# Inferring pressure and permittivity from contact densities at a charged wall

## The model and the data

A charged hard-sphere model of molten KCl consists of hard ions of equal diameter $d$ with charges $+e$ and $-e$, in a uniform background of relative permittivity $\varepsilon$. The melt fills the half-space next to a planar hard wall at $z=0$. The wall has the same permittivity as the background and carries a uniformly spread charge $\sigma$ per area. The whole system is neutral, with no other charges present. Ion centres can approach the wall as far as $z=d/2$, the contact plane.

Two quantities are unknown: $\varepsilon$ and the pressure $P$ of the bulk melt. The data below are made for this exercise and rounded as simulation output would be. They give the contact density $n^c=\sum_i n_i(d/2)$, the number density of all ions at the contact plane, at a temperature of 1100 K.

| $\sigma$ (C/m²) | $n^c$ (nm⁻³) |
|---|---|
| 0.04 | 21.7 |
| 0.08 | 29.9 |
| 0.12 | 45.6 |
| 0.16 | 65.8 |
| 0.20 | 92.9 |

Each reading has an independent error of standard deviation $s=$ 0.4 nm⁻³, rounding included. In addition, all densities share one relative error $f$ of mean zero and standard deviation $s_f=$ 1 %, from the extrapolation to contact. The temperature and the wall charges are set by the calculation and carry no error.

Two further values are made for the exercise:

- The total ion density of the bulk is $n_b=$ 24.0 nm⁻³, taken without error.
- In a narrow film between two such walls, both with $\sigma=$ 0.12 C/m², the contact density at either wall is $n^f=$ 52.8 nm⁻³. The film is in equilibrium with the same bulk melt, and its reading has the same kinds of error.

## Step 1: Balance the forces

Consider the melt between the wall and a plane $z=L$ so deep in the bulk that the mean charge density and the mean field have vanished there. Three forces per area act on this layer, counted positive along $+z$.

**Collisions with the wall.** An ion of mass $m_i$ that arrives with normal speed $v$ receives momentum $2m_iv$. With the Maxwell distribution of velocities, species $i$ contributes

$$
\int_0^\infty 2m_i v^2\, n_i(d/2)\sqrt{\frac{m_i}{2\pi kT}}\;e^{-m_iv^2/2kT}\,dv = kT\,n_i(d/2).
$$

The sum over species is $kT\,n^c$.

**The wall charge.** In a uniform medium, the charged sheet produces the field $\sigma/(2\varepsilon\varepsilon_0)$ at every $z>0$. By neutrality the layer carries the charge $-\sigma$ per area. The force is therefore $-\sigma^2/(2\varepsilon\varepsilon_0)$.

**The melt beyond $L$.** Its mean charge density is zero, so it exerts no mean field on the layer. Momentum transport and the correlated forces across the plane are those of the bulk, and they add up to $-P$.

In equilibrium the three forces sum to zero, which gives the contact value theorem:

$$
kT\,n^c = P+\frac{\sigma^2}{2\varepsilon\varepsilon_0}.
$$

The forces between ions inside the layer cancel in pairs. The diameter $d$ enters through the position of the contact plane and through the value of $P$.

## Step 2: Turn the theorem into a straight line

With $x=\sigma^2$, the theorem reads $n^c=a+bx$, where

$$
a=\frac{P}{kT},\qquad b=\frac{1}{2\varepsilon\varepsilon_0kT}.
$$

The intercept yields the pressure and the slope yields the permittivity:

$$
P=kT\,a,\qquad \varepsilon=\frac{1}{2\varepsilon_0kT\,b}.
$$

For $N=5$ readings, let $\bar x$ and $\bar n$ be the means and $S=\sum_j(x_j-\bar x)^2$. Least squares with equal weights gives

$$
b=\frac1S\sum_j(x_j-\bar x)\,n^c_j,\qquad a=\bar n-b\bar x.
$$

The data give $a=$ 18.47 nm⁻³, and hence

- $P=$ 280.5 MPa,
- $\varepsilon=$ 2.00.

The sum of squared residuals divided by $s^2$ is 3.0. Its expected value for a correct straight line is $N-2=3$, because two parameters were fitted. The shared error $f$ rescales the line and leaves it straight, so to first order it does not change this expectation.

## Step 3: Carry the errors through

To first order in the errors, a reading deviates from its true value by $\eta_j+f\,n^c_j$, where $\eta_j$ is the independent part. Since $a$ and $b$ are linear in the readings, the independent parts produce

$$
\operatorname{var}a=s^2\left(\frac1N+\frac{\bar x^2}{S}\right),\qquad
\operatorname{var}b=\frac{s^2}{S},\qquad
\operatorname{cov}(a,b)=-\frac{s^2\bar x}{S}.
$$

The shared error multiplies both $a$ and $b$ by $1+f$. It raises $P$ by the fraction $f$ and lowers $\varepsilon$ by the same fraction. From $\delta\varepsilon/\varepsilon=-\delta b/b$ and the independence of $f$ and $\eta_j$,

$$
\left(\frac{s_P}{P}\right)^2=\frac{\operatorname{var}a}{a^2}+s_f^2,\qquad
\left(\frac{s_\varepsilon}{\varepsilon}\right)^2=\frac{\operatorname{var}b}{b^2}+s_f^2.
$$

The standard errors are $s_P=$ 5.2 MPa and $s_\varepsilon=$ 0.024.

The errors of the two results are linked by

$$
\frac{\operatorname{cov}(P,\varepsilon)}{P\varepsilon}=\frac{s^2\bar x}{S\,ab}-s_f^2.
$$

The independent errors contribute a positive covariance of $P$ and $\varepsilon$, the shared error a negative one. For these data the correlation coefficient is −0.063.

## Step 4: Obtain the disjoining pressure of the film

Now take the force on one wall of the film. Ion collisions push it outward with $kT\,n^f$. All other charges, the ions and the second wall together, amount to $-\sigma$ per area and lie on the film side. They pull the wall inward with $\sigma^2/(2\varepsilon\varepsilon_0)$. The film pressure is

$$
P_f=kT\,n^f-\frac{\sigma^2}{2\varepsilon\varepsilon_0}.
$$

The disjoining pressure is the excess over the bulk, $\Pi=P_f-P$. Inserting the fitted line at $x=\sigma^2$ gives

$$
\Pi=kT\,(n^f-a-bx).
$$

Its error needs the covariance of $a$ and $b$. The three terms combine to

$$
s_\Pi^2=(kT)^2s^2\left[1+\frac1N+\frac{(x-\bar x)^2}{S}\right]+s_f^2\,\Pi^2,
$$

where the leading 1 comes from the film reading itself. The result is $\Pi=$ 114.9 MPa with a standard error of 6.8 MPa. The positive sign means that the film pushes the walls apart.

## Step 5: See what Poisson–Boltzmann theory would infer

Poisson–Boltzmann theory sets $n_i=n_{i,b}\,e^{-q_i\phi/kT}$, with bulk densities $n_{i,b}$, ion charges $q_i$ and mean potential $\phi$, and $\varepsilon\varepsilon_0\phi''=-\sum_iq_in_i$. Then

$$
kT\sum_i n_i'=-\phi'\sum_iq_in_i=\varepsilon\varepsilon_0\,\phi'\phi''.
$$

Integration from the contact plane to the bulk, with $\phi'=-\sigma/(\varepsilon\varepsilon_0)$ at contact, gives

$$
kT\,n^c=kT\,n_b+\frac{\sigma^2}{2\varepsilon\varepsilon_0}.
$$

The slope agrees with the theorem, but the intercept contains the ideal pressure $kT\,n_b=$ 364.5 MPa in place of $P$. The fitted pressure differs from it by $P-kT\,n_b=$ -84.0 MPa, the contribution of interactions between the model ions.

This difference biases an inference from a single reading. With the ideal intercept, the reading at $\sigma=$ 0.20 C/m² yields

$$
\varepsilon_{\mathrm{PB}}=\frac{\sigma^2}{2\varepsilon_0kT\,(n^c-n_b)},
$$

which equals 2.16. This exceeds the fitted $\varepsilon$ by more than three times $s_\varepsilon$. The straight-line fit avoids the bias because it determines the intercept from the data.

The contact density $n^c$ is plotted against $\sigma^2$ at 1100 K, together with the fitted line and the Poisson–Boltzmann line that starts at $n_b=$ 24.0 nm⁻³ and passes through the reading at $\sigma=$ 0.20 C/m². The fitted line follows all five readings, whereas the Poisson–Boltzmann line runs above the other four and has a smaller slope, hence the larger permittivity.

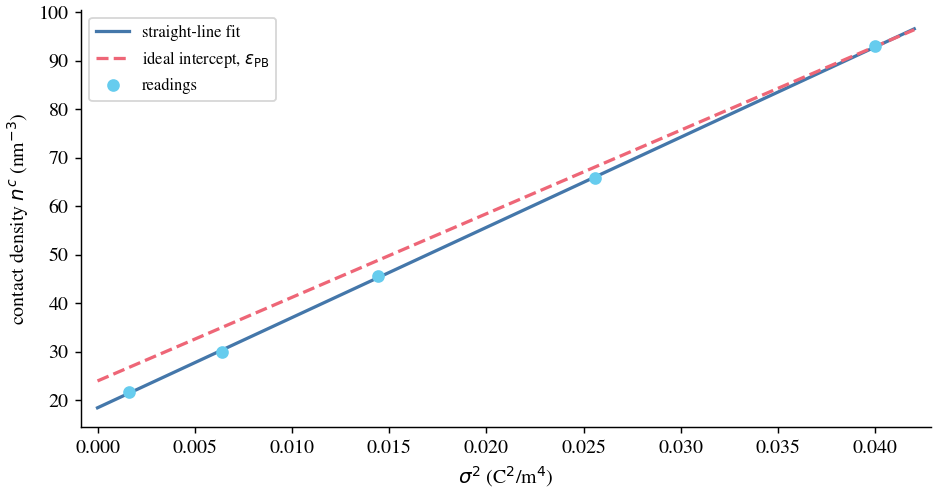

## Result

| Quantity of the model | Value | Standard error |
|---|---|---|
| Relative permittivity $\varepsilon$ | 2.001 | 0.024 |
| Bulk pressure $P$ (MPa) | 280.5 | 5.2 |
| Disjoining pressure $\Pi$ (MPa) | 114.9 | 6.8 |